\section*{Frozen energy denominators in the Dresselhaus--Kip--Kittel matrix}

\subsection*{Conventions and premises}

The crystal has the point group $T_d$ of zinc blende, and spin is left out. The valence edge at $\mathbf k=0$ is a $\Gamma_{15}$ triplet of energy $E_v$ with real Bloch functions $X,Y,Z$, which transform as $x,y,z$. Every other state $a$ at $\mathbf k=0$ is called remote. Its energy is $E_v+\Delta_a$, with $\Delta_a\neq0$ of either sign, and its Bloch function is chosen real. The free-electron mass is $m_0$. Band energies are written
\begin{equation}
E=E_v+\frac{\hbar^2k^2}{2m_0}+\varepsilon ,
\label{energy}
\end{equation}
so that $\varepsilon$ holds the effect of the $\mathbf k\cdot\mathbf p$ coupling alone. Momentum elements between different remote states are set to zero at first. They are restored in a separate step below.

\subsection*{Statement}

\textbf{Second-order result.} To order $k^2$ the energies $\varepsilon$ are the eigenvalues of the matrix
\begin{equation}
D_{xx}=Lk_x^2+M(k_y^2+k_z^2),\qquad D_{xy}=Nk_xk_y ,
\label{dkk}
\end{equation}
with the other elements by cyclic permutation, and
\begin{equation}
L=F+2G,\qquad M=H_1+H_2,\qquad N=F-G+H_1-H_2 .
\label{lmn}
\end{equation}
The sums over remote states are
\begin{equation}
F=-\sum_{\Gamma_1}\frac{P_a^2}{\Delta_a},\quad
G=-\sum_{\Gamma_{12}}\frac{R_a^2}{\Delta_a},\quad
H_1=-\sum_{\Gamma_{15}}\frac{Q_a^2}{\Delta_a},\quad
H_2=-\sum_{\Gamma_{25}}\frac{T_a^2}{\Delta_a}.
\label{sums}
\end{equation}
Each degenerate set of remote states counts once in its sum. The real constants $P,R,Q,T$ are momentum elements times $\hbar/m_0$, normalised in equation (\ref{elements}). In diamond the four classes are labelled $\Gamma_{2'},\Gamma_{12'},\Gamma_{15},\Gamma_{25}$, and the triplet is $\Gamma_{25'}$.

\textbf{The assumption.} The denominators in (\ref{sums}) are frozen: they contain the distance of a remote level from the valence edge, where the eigenvalue equation contains its distance from the energy being sought.

\textbf{The first correction.} When the denominators are released, $D$ is replaced by
\begin{equation}
D-\frac12\,(SD+DS)+O(k^6).
\label{correction}
\end{equation}
The matrix $S$ has the form of (\ref{dkk}), with $L,M,N$ replaced by
\begin{equation}
\ell=f+2g,\qquad \mu=h_1+h_2,\qquad \nu=f-g+h_1-h_2 ,
\label{small}
\end{equation}
where $f,g,h_1,h_2$ are the sums of $P_a^2/\Delta_a^2$, $R_a^2/\Delta_a^2$, $Q_a^2/\Delta_a^2$ and $T_a^2/\Delta_a^2$ over the same classes. If $c$ is a normalised eigenvector of $D$ with eigenvalue $\lambda$, then along a fixed direction of $\mathbf k$
\begin{equation}
\varepsilon=\lambda\,(1-\sigma)+O(k^6),\qquad \sigma=c^\dagger Sc\ge0 .
\label{band}
\end{equation}
Within a degenerate eigenspace of $D$, the vectors $c$ are those that diagonalise $S$ there. To order $k^2$, $\sigma$ is the weight of remote states in the band state.

\subsection*{Proof}

\textbf{Momentum elements.} At $\mathbf k=0$ the functions are real, so elements of $\mathbf p=-i\hbar\nabla$ are imaginary and antisymmetric under exchange of the two functions. Inside the valence triplet, the twofold rotations about the cubic axes leave elements of the type $\langle Y|p_x|Z\rangle$. The mirror that exchanges $y$ and $z$ belongs to $T_d$ and gives $\langle Y|p_x|Z\rangle=\langle Z|p_x|Y\rangle$. An element that is both symmetric and antisymmetric is zero, so the triplet has no term linear in $k$.

For a remote state write $(\hbar/m_0)\langle i|p_j|a\rangle=i\,w^a_{ij}$ with real $w$. The product $\Gamma_{15}\otimes\Gamma_{15}$ contains $\Gamma_1,\Gamma_{12},\Gamma_{15},\Gamma_{25}$ once each. Hence one constant fixes each set:
\begin{equation}
w_{ij}=P\delta_{ij},\quad
w^{\gamma}_{ij}=R\,g^{\gamma}_i\delta_{ij},\quad
w^{a}_{ij}=Q\,|\epsilon_{ija}|,\quad
w^{a}_{ij}=T\,\epsilon_{ija}.
\label{elements}
\end{equation}
Here $\epsilon_{ija}$ is the antisymmetric symbol, and the two vectors of the $\Gamma_{12}$ pair are
\begin{equation}
g^{1}=\frac{1}{\sqrt2}(-1,-1,2),\qquad g^{2}=\sqrt{\frac32}\,(1,-1,0).
\end{equation}
They obey $\sum_\gamma g^\gamma_ig^\gamma_j=3\delta_{ij}-1$.

\textbf{Elimination of the remote states.} Let $c$ hold the three valence amplitudes and $b$ the remote ones. Let $W_{ia}=i\sum_jk_jw^a_{ij}$, and let $\Delta$ be the diagonal matrix of the $\Delta_a$. The kinetic term $\hbar^2k^2/2m_0$ stands on the whole diagonal, and (\ref{energy}) removes it. What remains is
\begin{equation}
\varepsilon c=Wb,\qquad \varepsilon b=W^\dagger c+\Delta b .
\label{pair}
\end{equation}
The second equation gives $b=(\varepsilon-\Delta)^{-1}W^\dagger c$, and therefore
\begin{equation}
\varepsilon c=W(\varepsilon-\Delta)^{-1}W^\dagger c .
\label{folded}
\end{equation}

\textbf{Where the assumption enters.} No approximation has been made between (\ref{pair}) and (\ref{folded}). Setting $\varepsilon=0$ inside the inverse turns the right-hand side into $Dc$ with
\begin{equation}
D=-W\Delta^{-1}W^\dagger .
\label{frozen}
\end{equation}
With (\ref{elements}), the $\Gamma_1$ states contribute $Fk_ik_j$ to $D_{ij}$, and the $\Gamma_{12}$ states contribute $G(3\delta_{ij}-1)k_ik_j$. The $\Gamma_{15}$ and $\Gamma_{25}$ states contribute $(H_1+H_2)(k^2-k_i^2)$ on the diagonal and $(H_1-H_2)k_ik_j$ off it. The total is (\ref{dkk}) with (\ref{lmn}).

\textbf{Release of the denominators.} The expansion
\begin{equation}
(\varepsilon-\Delta)^{-1}=-\Delta^{-1}-\varepsilon\Delta^{-2}-\varepsilon^2\Delta^{-3}-\dots
\end{equation}
turns (\ref{folded}) into
\begin{equation}
\varepsilon\,(1+S)\,c=Dc+O(k^6)\,c,\qquad S=W\Delta^{-2}W^\dagger .
\label{generalised}
\end{equation}
The next term is of order $k^6$ because $\varepsilon$ is of order $k^2$ and $WW^\dagger$ brings another $k^2$. The sum for $S$ differs from that for $D$ by the replacement of $-1/\Delta_a$ by $1/\Delta_a^2$, which proves (\ref{small}).

The factor $1+S$ accounts for normalisation. To order $k^2$ the remote amplitudes are $b=-\Delta^{-1}W^\dagger c$, so $b^\dagger b=c^\dagger Sc$. The vector $c'=(1+S)^{1/2}c$ thus carries the norm of the whole state to this order, and it obeys an ordinary eigenvalue equation with the matrix
\begin{equation}
(1+S)^{-1/2}D\,(1+S)^{-1/2}=D-\frac12(SD+DS)+O(k^6).
\end{equation}
This is (\ref{correction}). Its expectation value in an eigenvector of $D$ is $\lambda-\lambda\sigma$. Different eigenvalues of $D$ are separated by a gap proportional to $k^2$ along a fixed direction, and the correction couples them by elements of order $k^4$, so this coupling shifts energies at order $k^6$. That proves (\ref{band}).

Since $S$ is positive semidefinite, the correction never has the sign of $\lambda$. Through order $k^4$, frozen denominators cannot underestimate the magnitude of the $\mathbf k\cdot\mathbf p$ energy at small $k$, whether the remote levels lie above or below the valence edge.

\textbf{Coupling among remote states.} If remote states are coupled by a matrix $V$ linear in $k$, then $\Delta$ in (\ref{folded}) becomes $\Delta+V$. At $\varepsilon=0$ this adds to $D$ the terms
\begin{equation}
W\Delta^{-1}V\Delta^{-1}W^\dagger-W\Delta^{-1}V\Delta^{-1}V\Delta^{-1}W^\dagger ,
\label{remote}
\end{equation}
of third and fourth order in $k$. A product of $V$ with $\varepsilon$ enters at order $k^5$ or higher. Through fourth order the terms (\ref{remote}) therefore stand beside (\ref{correction}) without altering it. They belong to a different assumption, that of uncoupled remote states.

\subsection*{A closed case: the doublet along [100]}

Take one $\Gamma_1$ state at $E_1$, one $\Gamma_{12}$ pair at $E_{12}$ and one $\Gamma_{15}$ triplet $X',Y',Z'$ at $E_{15}$. These energies are positive and counted from $E_v$. With the valence triplet the model has nine states, and $H_2=0$.

For $\mathbf k=(k,0,0)$, $Y$ couples to $Z'$ with strength $Qk$. Under the twofold rotation about $x$, $Z'$ is odd, while $p_x$, the $\Gamma_1$ and $\Gamma_{12}$ functions and $X'$ are even. This excludes coupling of $Z'$ to the latter. The mirror argument used for the valence triplet excludes coupling of $Z'$ to $Y'$. The pair $(Y,Z')$ is therefore closed even when $V\neq0$, and so is $(Z,Y')$. Each pair gives
\begin{equation}
\varepsilon(\varepsilon-E_{15})=Q^2k^2,\qquad
\varepsilon_t=\frac{E_{15}-\sqrt{E_{15}^2+4Q^2k^2}}{2}.
\label{root}
\end{equation}
Here $M=-Q^2/E_{15}$ and $\mu=Q^2/E_{15}^2$. The full error of the frozen result is
\begin{equation}
\delta=\varepsilon_t-Mk^2=\frac{\varepsilon_t^2}{E_{15}},
\end{equation}
which follows when the first equation of (\ref{root}) is divided by $E_{15}$. Its leading term is $M^2k^4/E_{15}=-M\mu k^4$, in agreement with (\ref{band}).

The size of the remainder can be bounded. Put $w=\mu k^2$ and $\eta=-\varepsilon_t/E_{15}$. Then $\eta+\eta^2=w$, so $w-w^2<\eta<w$ for $w>0$. For $0<w<1$ it follows that
\begin{equation}
(1-w)^2\,E_{15}w^2<\delta<E_{15}w^2 .
\label{bound}
\end{equation}
The upper bound is the first correction itself.

\subsection*{Size in a zinc-blende model for 3C-SiC}

The nine-state model is now given numbers. All momentum elements and level energies in the first table are assumed parameters, so the results describe this model and are not data of 3C-SiC.

\begin{center}
\begin{tabular}{lcc}
Remote class & Element (eV\,\AA) & Level above $E_v$ (eV)\\
\hline
$\Gamma_1$ & $P$: 8 & $E_1$: 7\\
$\Gamma_{12}$ & $R$: 8 & $E_{12}$: 12\\
$\Gamma_{15}$ & $Q$: 9 & $E_{15}$: 8
\end{tabular}
\end{center}

In units of $\hbar^2/2m_0$ the sums are $F=$ −2.40, $G=$ −1.40 and $H_1=$ −2.66. They give $L=$ −5.20, $M=$ −2.66 and $N=$ −3.66. The coefficients of $S$ are $\ell=$ 2.20, $\mu=$ 1.27 and $\nu=$ 2.13 \AA$^2$.

\textbf{The [100] doublet.} The frozen band energy, counted from $E_v$, is $(\hbar^2/2m_0+M)k^2$. The next table sets it beside the first correction $-M\mu k^4$ and the full error $\delta$ from (\ref{root}).

\begin{center}
\begin{tabular}{cccc}
$k$ (nm$^{-1}$) & Frozen (meV) & First correction (meV) & $\delta$ (meV)\\
\hline
0.5 & −15.8 & 0.0801 & 0.0796\\
1 & −63.2 & 1.28 & 1.25\\
2 & −253 & 20.5 & 18.7
\end{tabular}
\end{center}

The first correction takes a fraction $\mu k^2$ off the $\mathbf k\cdot\mathbf p$ energy. The kinetic term cancels part of that energy but none of the correction, so the fraction of the frozen band energy is larger:
\begin{equation}
\rho=\frac{|M|\,\mu k^2}{|M|-\hbar^2/2m_0}.
\label{ratio}
\end{equation}
At $k=$ 1 nm$^{-1}$ the two fractions are 1.27\,\% and 2.03\,\%. The fraction $\rho$ reaches one tenth at $k=$ 2.22 nm$^{-1}$.

The curvature reacts more strongly than the energy. Two derivatives turn $k^2$ into 2 and $k^4$ into $12k^2$, so through fourth order the magnitude of $d^2E/dk^2$ falls by the fraction $6\rho$. At $k=$ 1 nm$^{-1}$ this is 12.2\,\%.

The full energy of the [100] doublet runs between the frozen result and the result with the first correction, and the three curves separate as $k$ grows. Plotted is $E-E_v$ against $k$, kinetic term included, for $Q=$ 9 eV\,\AA{} and $E_{15}=$ 8 eV.

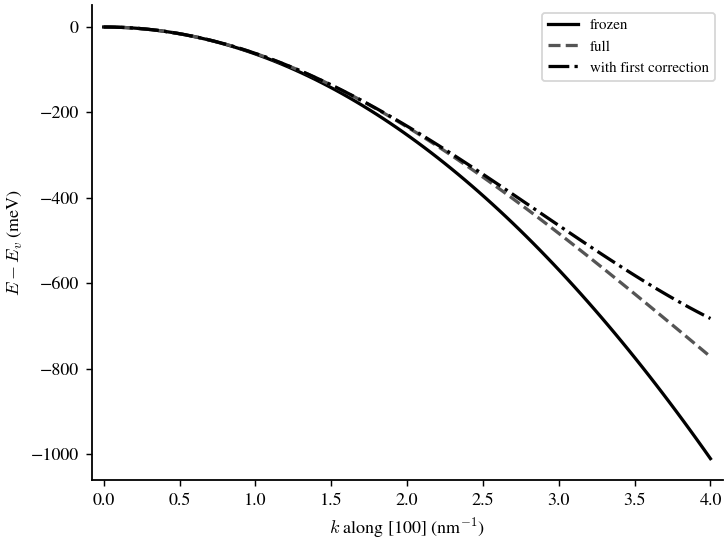

\textbf{Other bands and directions.} For the bands below, momentum elements between remote states are again set to zero. Along the three directions $D$ and $S$ share their eigenvectors, so $\sigma/k^2$ follows from $\lambda/k^2$ by the replacement of $L,M,N$ with $\ell,\mu,\nu$. The values hold at $k=$ 1 nm$^{-1}$.

\begin{center}
\begin{tabular}{llccc}
Direction, state & $\lambda/k^2$ & in $\hbar^2/2m_0$ & $\sigma$ (\%) & $-\lambda\sigma$ (meV)\\
\hline
[100], $X$ & $L$ & −5.20 & 2.20 & 4.35\\
{}[100], $Y$ and $Z$ & $M$ & −2.66 & 1.27 & 1.28\\
{}[110], $X+Y$ & $(L+M+N)/2$ & −5.76 & 2.79 & 6.13\\
{}[110], $X-Y$ & $(L+M-N)/2$ & −2.10 & 0.667 & 0.533\\
{}[110], $Z$ & $M$ & −2.66 & 1.27 & 1.28\\
{}[111], $X+Y+Z$ & $(L+2M+2N)/3$ & −5.94 & 2.99 & 6.78\\
{}[111], doublet & $(L+2M-N)/3$ & −2.29 & 0.866 & 0.754
\end{tabular}
\end{center}

All shifts are upward in electron energy, because the remote levels of the model lie above the valence edge and make every $\lambda$ in the table negative. The largest shift in the table belongs to the [111] singlet, where the contributions of $\Gamma_1$ and $\Gamma_{15}$ states add in $\nu$ as they do in $N$.